\section*{A nuclear charge from the contact density of a 6s electron}

A valence s electron is bound by the small charge of an ionic core, but its density at the nucleus also involves the full nuclear charge. We derive the Fermi--Segr\`e formula for this density and invert it to find the nuclear charge of a model ion. At each \textbf{Predict}, answer before reading on.

\subsection*{Model and data}

We use atomic units: lengths in Bohr radii $a_0$ and energies in hartrees, $E_{\mathrm h}=27.211$~eV. The valence electron of a singly charged ion obeys the nonrelativistic Schr\"odinger equation in a local, energy-independent central potential $V(r)$. Near the point nucleus $V\simeq-Z/r$; outside the closed shells $V=-z/r$ with $z=2$. An s level with $n-1$ radial nodes has energy $E=-B$. Its effective quantum number $\nu$ and quantum defect $\mu$ are defined by
\begin{equation}
B=\frac{z^2}{2\nu^2},\qquad \nu=n-\mu .
\label{eq:defect}
\end{equation}
We assume that the defect is linear in the binding energy:
\begin{equation}
\mu=\mu_0+bB .
\label{eq:linear}
\end{equation}

The following values are made for the exercise and rounded as the output of a calculation would be. They describe the model ion, and their standard errors are taken as independent.
\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value \\
\hline
6s binding energy $B_6$ & $(18.70\pm0.01)$ eV \\
7s binding energy $B_7$ & $(6.90\pm0.01)$ eV \\
8s binding energy $B_8$ & $(3.70\pm0.01)$ eV \\
6s contact density $\rho=|\psi(0)|^2$ & $(25.3\pm0.1)\,a_0^{-3}$ \\
\hline
\end{tabular}
\end{center}
The task is to find $\mu_0$, $b$ and $Z$ with their errors.

\subsection*{The wave near the nucleus}

Write $u=\sqrt{4\pi}\,r\psi$, so that $\int_0^\infty u^2\,dr=1$ and
\begin{equation}
u''+p^2u=0,\qquad p^2=2[E-V(r)] .
\end{equation}
We make two further assumptions. First, $E$ and the screening potential may be dropped beside $Z/r$ in an inner zone that reaches out to $\sqrt{8Zr}\gg1$. Second, from there to a single outer turning point $r_t$ the wave has the WKB form.

\textbf{Predict.} Does the shape of the wave in the inner zone depend on $n$?

It does not, because the inner equation $u''+(2Z/r)u=0$ contains no energy. Its regular solution is
\begin{equation}
u=C\sqrt r\,J_1(x),\qquad x=\sqrt{8Zr},
\end{equation}
where $J_1$ is a Bessel function and the level enters through the constant $C$. Since $J_1\simeq x/2$ at small $x$, we have $u\simeq C\sqrt{2Z}\,r$ and
\begin{equation}
|\psi(0)|^2=\frac{ZC^2}{2\pi}.
\label{eq:origin}
\end{equation}
At large $x$, $J_1\simeq\sqrt{2/(\pi x)}\,\sin(x-\pi/4)$. In the inner zone $p=\sqrt{2Z/r}$, so $x=2rp=\int_0^r p\,dr'$, and
\begin{equation}
u\simeq\frac{C}{\sqrt{\pi p}}\,\sin\!\left(\int_0^r p\,dr'-\frac{\pi}{4}\right).
\label{eq:wkb}
\end{equation}
This has the WKB form, so it continues through the core with the full $p(r)$.

\subsection*{Normalization from the spectrum}

To normalize, we use \eqref{eq:wkb} on $0<r<r_t$, replace $\sin^2$ by $1/2$ and drop the tail beyond $r_t$. These replacements are part of the model. They give
\begin{equation}
1=\frac{C^2}{2\pi}\,\tau,\qquad \tau=\int_0^{r_t}\frac{dr}{p},
\end{equation}
and \eqref{eq:origin} becomes $|\psi(0)|^2=Z/\tau$.

\textbf{Predict.} The integral $\tau$ contains the unknown core potential. How can the energy levels supply it?

Differentiate the quantization condition. By the WKB connection formula, the solution that decays beyond $r_t$ continues inward as $p^{-1/2}\sin(\int_r^{r_t}p\,dr'+\pi/4)$. It matches \eqref{eq:wkb} when the two phases add up to a multiple of $\pi$:
\begin{equation}
\int_0^{r_t}p\,dr=n\pi .
\end{equation}
The phase in \eqref{eq:wkb} then passes $\pi,\dots,(n-1)\pi$, which gives the $n-1$ nodes. The condition also defines $n$ as a smooth function of $E$. Because $\partial p/\partial E=1/p$ and $p(r_t)=0$, its derivative is $\tau=\pi\,dn/dE$. With \eqref{eq:defect} we obtain the Fermi--Segr\`e formula
\begin{equation}
|\psi(0)|^2=\frac{Z}{\pi}\frac{dE}{dn}
=\frac{Zz^2}{\pi\nu^3}\left(1-\frac{d\mu}{dn}\right).
\label{eq:fs}
\end{equation}

\textbf{Predict.} A hydrogen-like ion has $|\psi(0)|^2=Z^3/(\pi n^3)$. Where have two powers of $Z$ gone?

They belong to the level spacing. Setting $z=Z$ and $\mu=0$ in \eqref{eq:fs} restores the cubic law, whereas at fixed $z$, $\nu$ and $d\mu/dn$ the density is linear in $Z$. This carries over to the nuclear Darwin term $(\alpha^2/8)\nabla^2(-Z/r)=(\pi\alpha^2Z/2)\,\delta^3(\mathbf r)$, with $\alpha$ the fine-structure constant. Its first-order contribution to the relativistic shift is $\tfrac12(Z\alpha)^2\,dE/dn$, which grows as $Z^2$ at fixed valence spacing.

\subsection*{The inversion}

Each binding energy gives a defect, $\mu_n=n-z/\sqrt{2B_n}$. The data yield $\mu_6=4.294$ and $\mu_7=4.192$. With $\Delta=B_6-B_7$,
\begin{equation}
b=\frac{\mu_6-\mu_7}{\Delta},\qquad \mu_0=\mu_6-bB_6 .
\label{eq:pars}
\end{equation}
Differentiating $n=\nu+\mu_0+bB$ with respect to $E=-B$ gives, at level $n$,
\begin{equation}
D_n\equiv\frac{dn}{dE}=T_n-b,\qquad
T_n=\frac{\nu_n^3}{z^2}=\frac{z}{(2B_n)^{3/2}} .
\end{equation}
Equation \eqref{eq:fs} can now be solved for the nuclear charge:
\begin{equation}
Z=\pi\rho D_6 .
\label{eq:Z}
\end{equation}
In atomic units $T_6=1.241$, $b=0.236$ and $D_6=1.005$, so $Z=79.9$.

\textbf{Predict.} Would a constant defect give a larger or a smaller $Z$?

A larger one. Since $b>0$, the defect falls with $n$, and $1-d\mu/dn=T_6/D_6=1.24$ exceeds one. Omitting this factor gives $Z=98.7$. The hydrogen-like cubic law with $n=6$ would instead turn the same density into $Z=25.8$.

How much does the charge read from a given density depend on the level spacing we assume? The plot shows $Z$ against $\rho$ for the linear defect, $Z=\pi\rho D_6$, and for a constant defect, $Z=\pi\rho T_6$, both at fixed $z=2$ and fixed binding energies, together with the hydrogen-like law $Z=6(\pi\rho)^{1/3}$. The two straight lines differ by the factor 1.24 at every density, while the hydrogen-like curve grows only as a cube root and lies far below both at the tabulated $\rho=25.3\,a_0^{-3}$.

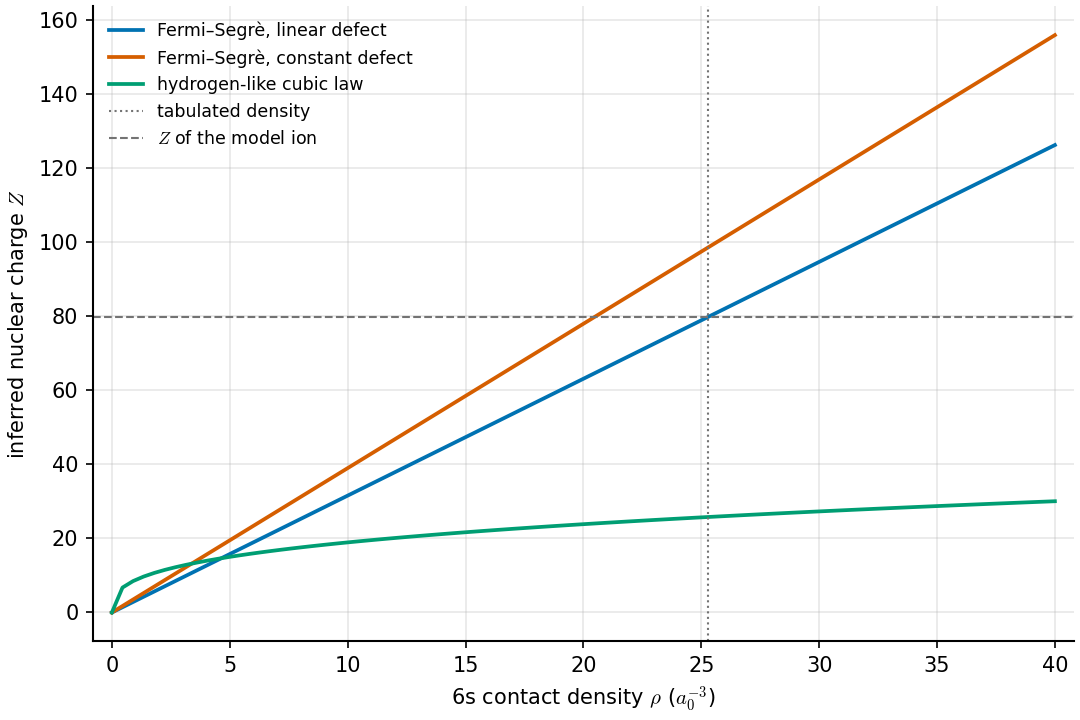

\subsection*{How the errors carry through}

\textbf{Predict.} Which of $\rho$, $B_6$ and $B_7$ contributes most to the error of $Z$?

We work to first order in the errors. A change $\delta B_n$ moves the inferred defect by $\delta\mu_n=T_n\,\delta B_n$. Varying \eqref{eq:pars}, including its denominator, gives
\begin{equation}
\delta b=\frac{D_6\,\delta B_6-D_7\,\delta B_7}{\Delta},\qquad
\delta\mu_0=\frac{B_6D_7\,\delta B_7-B_7D_6\,\delta B_6}{\Delta}.
\end{equation}
With $\delta T_6=-3T_6\,\delta B_6/(2B_6)$ and $\delta D_6=\delta T_6-\delta b$, equation \eqref{eq:Z} yields
\begin{equation}
\frac{\delta Z}{Z}=\frac{\delta\rho}{\rho}
-\left(\frac{3T_6}{2B_6D_6}+\frac1\Delta\right)\delta B_6
+\frac{D_7}{D_6\Delta}\,\delta B_7 .
\end{equation}
For one standard error in each datum, the three terms have magnitudes 0.40\%, 0.18\% and 0.45\%. The 7s energy contributes most, although $\rho$ is a 6s density. It enters through the slope $b$, and an equal energy error moves $\mu_7$ by $T_7/T_6=4.5$ times as much as $\mu_6$.

Independent contributions add in quadrature, which gives
\begin{equation}
\begin{aligned}
\mu_0&=4.132\pm0.003,\\
b&=(0.236\pm0.005)\,E_{\mathrm h}^{-1},\\
Z&=79.9\pm0.5.
\end{aligned}
\end{equation}
The integer 80 lies within one standard error of $Z$, and its two neighbours lie outside. The data thus point to a model of the 6s electron of Hg$^+$. These errors are those of the data, with the premises of the model held fixed.

\subsection*{What the unused level tests}

Solving $8=z/\sqrt{2B_8}+\mu_0+bB_8$ on the branch with $dn/dE>0$ predicts $B_8=3.698$~eV. This agrees with the tabulated value within its standard error.

\textbf{Predict.} Does this agreement let us drop assumption \eqref{eq:linear} and keep the same error of $Z$?

Test it by adding $\kappa(B-B_6)(B-B_7)$ to $\mu$. The term leaves the 6s and 7s levels in place, but changes the slope $d\mu/dB$ at $B_6$ by $\kappa\Delta$, and hence $D_6$ by $-\kappa\Delta$. The 8s level must now determine $\kappa$. Varying its quantization condition about $\kappa=0$, at fixed $B_6$ and $B_7$, gives $D_8\,\delta B_8=(B_6-B_8)(B_7-B_8)\,\delta\kappa$. Therefore
\begin{equation}
\frac{\delta Z}{Z}=-\frac{D_8\,\Delta}{D_6(B_6-B_8)(B_7-B_8)}\,\delta B_8 .
\end{equation}
One standard error in $B_8$ now shifts $Z$ by 3.4\%, or 2.7 units of charge. This exceeds the step between neighbouring elements, so with these data the identification of mercury rests on the linear law \eqref{eq:linear}.